# Gap width and ion species from a space-charge-limited extraction current

## Statement

**Conventions.** Ions of mass $M$ and charge $qe$ leave a plane emitter at $x=0$ and cross a vacuum gap to a parallel exit plane at $x=d$. Here $q$ is a positive integer and $e$ the elementary charge. The potential falls by $V>0$ across the gap, and $U(x)$ denotes the fall between the emitter and $x$, so that $U(0)=0$ and $U(d)=V$. The current density $J$ is positive towards the exit plane. SI units are used in all formulas.

**Premises.** The flow is steady, planar, collisionless and non-relativistic. The ions are of one species, start at rest and carry the whole space charge. Magnetic forces are left out.

**Law.** The largest current density under these premises is

$$J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}\;\frac{V^{3/2}}{d^2}. \tag{1}$$

**Inversion.** Behind the exit plane the ions drift through a field-free length $L$ in a time $\tau$. If the gap runs at the limit (1), then $V$, $J$, $L$ and $\tau$ determine both unknowns:

$$\frac{M}{q}=\frac{2eV\tau^2}{L^2},\qquad d=\frac23\sqrt{\frac{\varepsilon_0VL}{J\tau}}. \tag{2}$$

**Errors.** Let $u_V,u_\tau,u_L,u_J$ be the relative standard errors of the four quantities, small and mutually independent. To first order, the relative standard errors of $M/q$ and $d$ satisfy

$$u_M^2=u_V^2+4u_\tau^2+4u_L^2,\qquad u_d^2=\tfrac14\left(u_V^2+u_\tau^2+u_L^2+u_J^2\right), \tag{3}$$

and the covariance of the two relative errors is

$$c_{Md}=\tfrac12u_V^2-u_\tau^2-u_L^2. \tag{4}$$

## The inverse problem

A hydrogen ion source of a model implanter feeds a planar extraction gap. The beam consists of one of the ions H⁺, H₂⁺ or H₃⁺, formed from hydrogen of mass number 1. The species and the gap width are to be found. The following values are made for the exercise and rounded as data are.

| Reading | $V$ (kV) | $J$ (mA/cm²) |
|---|---:|---:|
| 1 | 12 | 201 |
| 2 | 14 | 247 |
| 3 | 16 | 308 |
| 4 | 18 | 372 |
| 5 | 20 | 423 |

At 20 kV a gate at the exit plane releases a short packet of ions, which reaches a detector at $L=$ 500 mm after $\tau=$ 257 ns. The standard errors, rounding included, are these:

- Each current density has an independent relative error $u_r=$ 0.02.
- The area of the sampling aperture adds a relative error $u_a=$ 0.01, shared by all five current densities.
- The voltage scale has a relative error $u_V=$ 0.005, shared by all voltages.
- The drift time has an error of 2 ns, and the drift length one of 1 mm.

The aperture is taken to leave the planar field undisturbed.

## Proof of the law

Energy conservation gives an ion at $x$ the speed $v=\sqrt{2qeU/M}$. In steady planar flow $J$ is independent of $x$, so the charge density is $J/v$. Since $U$ is a fall of potential, Poisson's equation reads

$$U''=\frac{J}{\varepsilon_0v}=\frac{k}{\sqrt U},\qquad k=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2qe}}. \tag{5}$$

Multiplication by $U'$ and integration from the emitter give

$$U'^2=E_0^2+4k\sqrt U, \tag{6}$$

where $E_0=U'(0)$ is the field at the emitter. A negative $E_0$ would make $U$ negative next to the emitter, a region that ions starting at rest cannot enter. Hence $E_0\ge0$. Because $U''>0$ inside the gap, $U$ then rises monotonically, and (6) can be integrated across the gap:

$$d=\int_0^V\frac{dU}{\sqrt{E_0^2+4k\sqrt U}}. \tag{7}$$

At fixed $V$ the integral decreases when $E_0$ or $k$ increases. At fixed $V$ and $d$ a larger $E_0$ therefore requires a smaller $k$, and so a smaller $J$. The largest current density belongs to $E_0=0$, for which

$$d=\frac{1}{2\sqrt k}\int_0^VU^{-1/4}\,dU=\frac{2V^{3/4}}{3\sqrt k}. \tag{8}$$

Solving (8) for $k$ and inserting the definition of $k$ from (5) gives (1). Replacing the upper limit $V$ by $U$ and $d$ by $x$ in (8) gives the profile $U=V(x/d)^{4/3}$.

## Proof of the inversion

Equation (1) contains the two unknowns in the single combination $d^2\sqrt{M/q}$. Current densities at any number of voltages therefore leave a family of pairs $(M/q,d)$ open, along which $d\propto(M/q)^{-1/4}$. The drift time supplies the second relation.

The ions leave the gap with speed $\sqrt{2qeV/M}$ and keep it over the field-free length, so

$$\frac{L}{\tau}=\sqrt{\frac{2qeV}{M}}. \tag{9}$$

Squaring (9) gives the first formula of (2). Inserting (9) into (1) removes the mass:

$$J=\frac{4\varepsilon_0}{9}\,\frac{V}{d^2}\,\frac{L}{\tau}. \tag{10}$$

Solving (10) for $d$ gives the second formula of (2).

**Several readings.** Let $V_i,J_i$ be the $N=5$ readings and $V_\tau$ the voltage at which $\tau$ was taken. By (1), $\ln J_i-\frac32\ln V_i$ has the same expected value for all $i$. The independent errors of these quantities have equal variance $u_r^2$, so least squares gives each the same weight and yields their arithmetic mean. With the geometric means $V_g$ and $J_g$ of the readings, this amounts to using the pair $(V_g,J_g)$ in (1). The ion speed at $V_g$ is $(L/\tau)\sqrt{V_g/V_\tau}$, and (10) becomes

$$d=\frac23\left[\frac{\varepsilon_0V_g}{J_g}\,\frac L\tau\sqrt{\frac{V_g}{V_\tau}}\right]^{1/2}. \tag{11}$$

The mean reduces the variance of the independent part to $u_r^2/N$ and leaves the shared part unchanged:

$$u_J^2=u_a^2+\frac{u_r^2}{N}. \tag{12}$$

## Proof of the error rules

The formulas for $M/q$ and $d$ are products of powers, so their logarithms are linear in the logarithms of the data. A common relative change $\delta_V$ of all voltages changes $V_g$ and $V_\tau$ by the same factor. In (11) the voltages then contribute the power $\frac12\left(1+\frac12-\frac12\right)=\frac12$. With $\delta$ for a small relative error,

$$\delta_M=\delta_V+2\delta_\tau-2\delta_L,\qquad \delta_d=\tfrac12\left(\delta_V-\delta_\tau+\delta_L-\delta_J\right). \tag{13}$$

Squaring these expressions and averaging over independent errors gives (3). Averaging their product gives (4).

**Shared errors must be kept together.** If $d$ is computed from (1) with the mass already found, it is proportional to $(M/q)^{-1/4}V_g^{3/4}J_g^{-1/2}$. Treating the errors of $M/q$ and $V_g$ as independent would give $u_V^2$ the coefficient $\left(\frac14\right)^2+\left(\frac34\right)^2=\frac58$ in $u_d^2$. The same voltage error enters both factors, however, with powers of opposite sign. The cross term $2\left(-\frac14\right)\left(\frac34\right)=-\frac38$ restores the coefficient $\frac14$ of (3).

**Known species.** Once the species is identified, $M/q$ can be set to its known value $m$, whose error is set to zero. Equation (1) then gives

$$d_m=\frac23\left[\frac{\varepsilon_0V_g}{J_g}\sqrt{\frac{2eV_g}{m}}\right]^{1/2},\qquad u_{d,m}^2=\left(\tfrac34u_V\right)^2+\tfrac14u_J^2. \tag{14}$$

Subtracting this variance from the one in (3) gives

$$u_d^2-u_{d,m}^2=\tfrac14\left(u_\tau^2+u_L^2-\tfrac54u_V^2\right). \tag{15}$$

The known mass therefore lowers the error of the gap width if $u_\tau^2+u_L^2>\frac54u_V^2$.

## Evaluation

**Step 1: test of the voltage exponent.** Put $x_i=\ln V_i$ and $y_i=\ln J_i$, with means $\bar x$ and $\bar y$, each quantity measured in a fixed unit. The least-squares slope and its standard error are

$$n=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{S},\qquad \sigma_n=\frac{u_r}{\sqrt S},\qquad S=\sum_i(x_i-\bar x)^2. \tag{16}$$

The error follows because $n$ is a linear combination of the $y_i$ with coefficients $(x_i-\bar x)/S$, whose squares add up to $1/S$. Shared scale errors shift all $x_i$ or all $y_i$ by a constant and cancel in $n$.

The readings give $n=$ 1.491 ± 0.050. The value $\frac32$ of (1) lies within one standard error. A fixed ion supply below the limit would make $J$ independent of $V$, with $n=0$; this lies 30 standard errors away. The readings are thus compatible with the limit (1), which is the premise of the next steps.

**Step 2: species.** The first formula of (2), with $V=V_\tau=$ 20 kV, gives

$M/q=$ 1.020 ± 0.017 amu.

The proton mass, 1.0073 amu, lies within one standard error. The mass of H₂⁺, 2.0151 amu, lies 58 standard errors above the result, and that of H₃⁺, 3.0229 amu, lies farther still. Among the three candidates the beam is therefore H⁺.

The next table shows what each data set contributes. Its second column is the gap width that (14) assigns to the current densities for each candidate, and its third column is the drift time that (9) predicts at 20 kV.

| Candidate | Gap from current (mm) | Predicted $\tau$ (ns) |
|---|---:|---:|
| H⁺ | 6.00 | 255.4 |
| H₂⁺ | 5.04 | 361.3 |
| H₃⁺ | 4.55 | 442.5 |

All three rows reproduce the current densities equally well, since they share the same $d^2\sqrt{M/q}$. The measured drift time of 257 ns selects the first row.

The gap width $d_m$ that (14) assigns to the current densities is plotted against $M/q$, with the geometric means of the readings held at $V_g=$ 15.75 kV and $J_g=$ 299.4 mA/cm². All three candidates lie on the same falling curve, so the current densities alone cannot tell them apart. The vertical line marks the value of $M/q$ obtained from the drift time at 20 kV, and it meets the curve close to the point for H⁺.

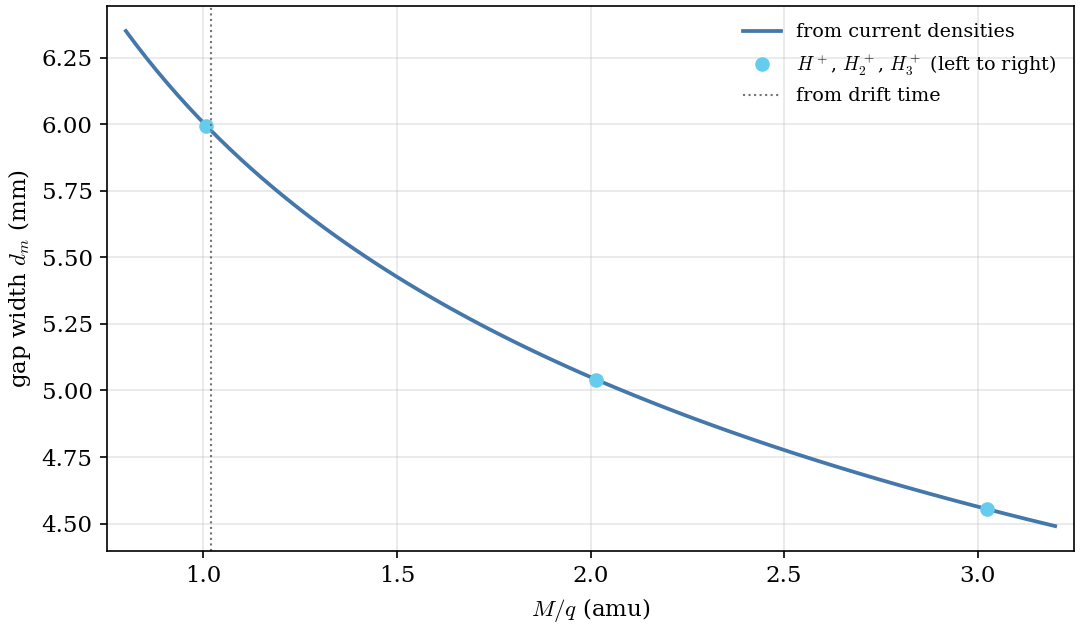

**Step 3: gap width without use of the known mass.** The geometric means are $V_g=$ 15.75 kV and $J_g=$ 299.4 mA/cm². Equation (12) gives $u_J=$ 0.0134. From (11) and (3),

$d=$ 5.977 ± 0.049 mm.

The current densities contribute 67 percent of the variance. More readings of the same kind reduce $u_r^2/N$ but leave the shared errors. For $N\to\infty$ the relative error of $d$ tends to 0.69 percent, compared with 0.82 percent for the five readings.

The correlation coefficient of the errors of $M/q$ and $d$ is $c_{Md}/(u_Mu_d)=$ −0.38. Its negative sign comes from the drift measurement: a drift time read too long raises the inferred mass and lowers the inferred gap width.

**Step 4: gap width with the species known.** For these data $u_\tau^2+u_L^2$ exceeds $\frac54u_V^2$, so (15) predicts a smaller error when the proton mass is used. Equation (14) gives

$d_m=$ 5.995 ± 0.046 mm.

**Step 5: residuals.** The fitted current density at each voltage is $J_g(V_i/V_g)^{3/2}$. The relative residual is $r_i=\ln J_i-\ln\left[J_g(V_i/V_g)^{3/2}\right]$.

| $V$ (kV) | Fitted $J$ (mA/cm²) | $r_i$ (percent) |
|---:|---:|---:|
| 12 | 199.2 | 0.9 |
| 14 | 251.0 | -1.6 |
| 16 | 306.7 | 0.4 |
| 18 | 366.0 | 1.6 |
| 20 | 428.6 | -1.3 |

Every residual is smaller in magnitude than $u_r$.

## Result

The beam is H⁺, and the gap width is 6.00 ± 0.05 mm. The readings were made from (1) and (9) with protons and a gap of 6 mm, then displaced by less than their stated errors and rounded. Both inferred gap widths agree with this value within one standard error.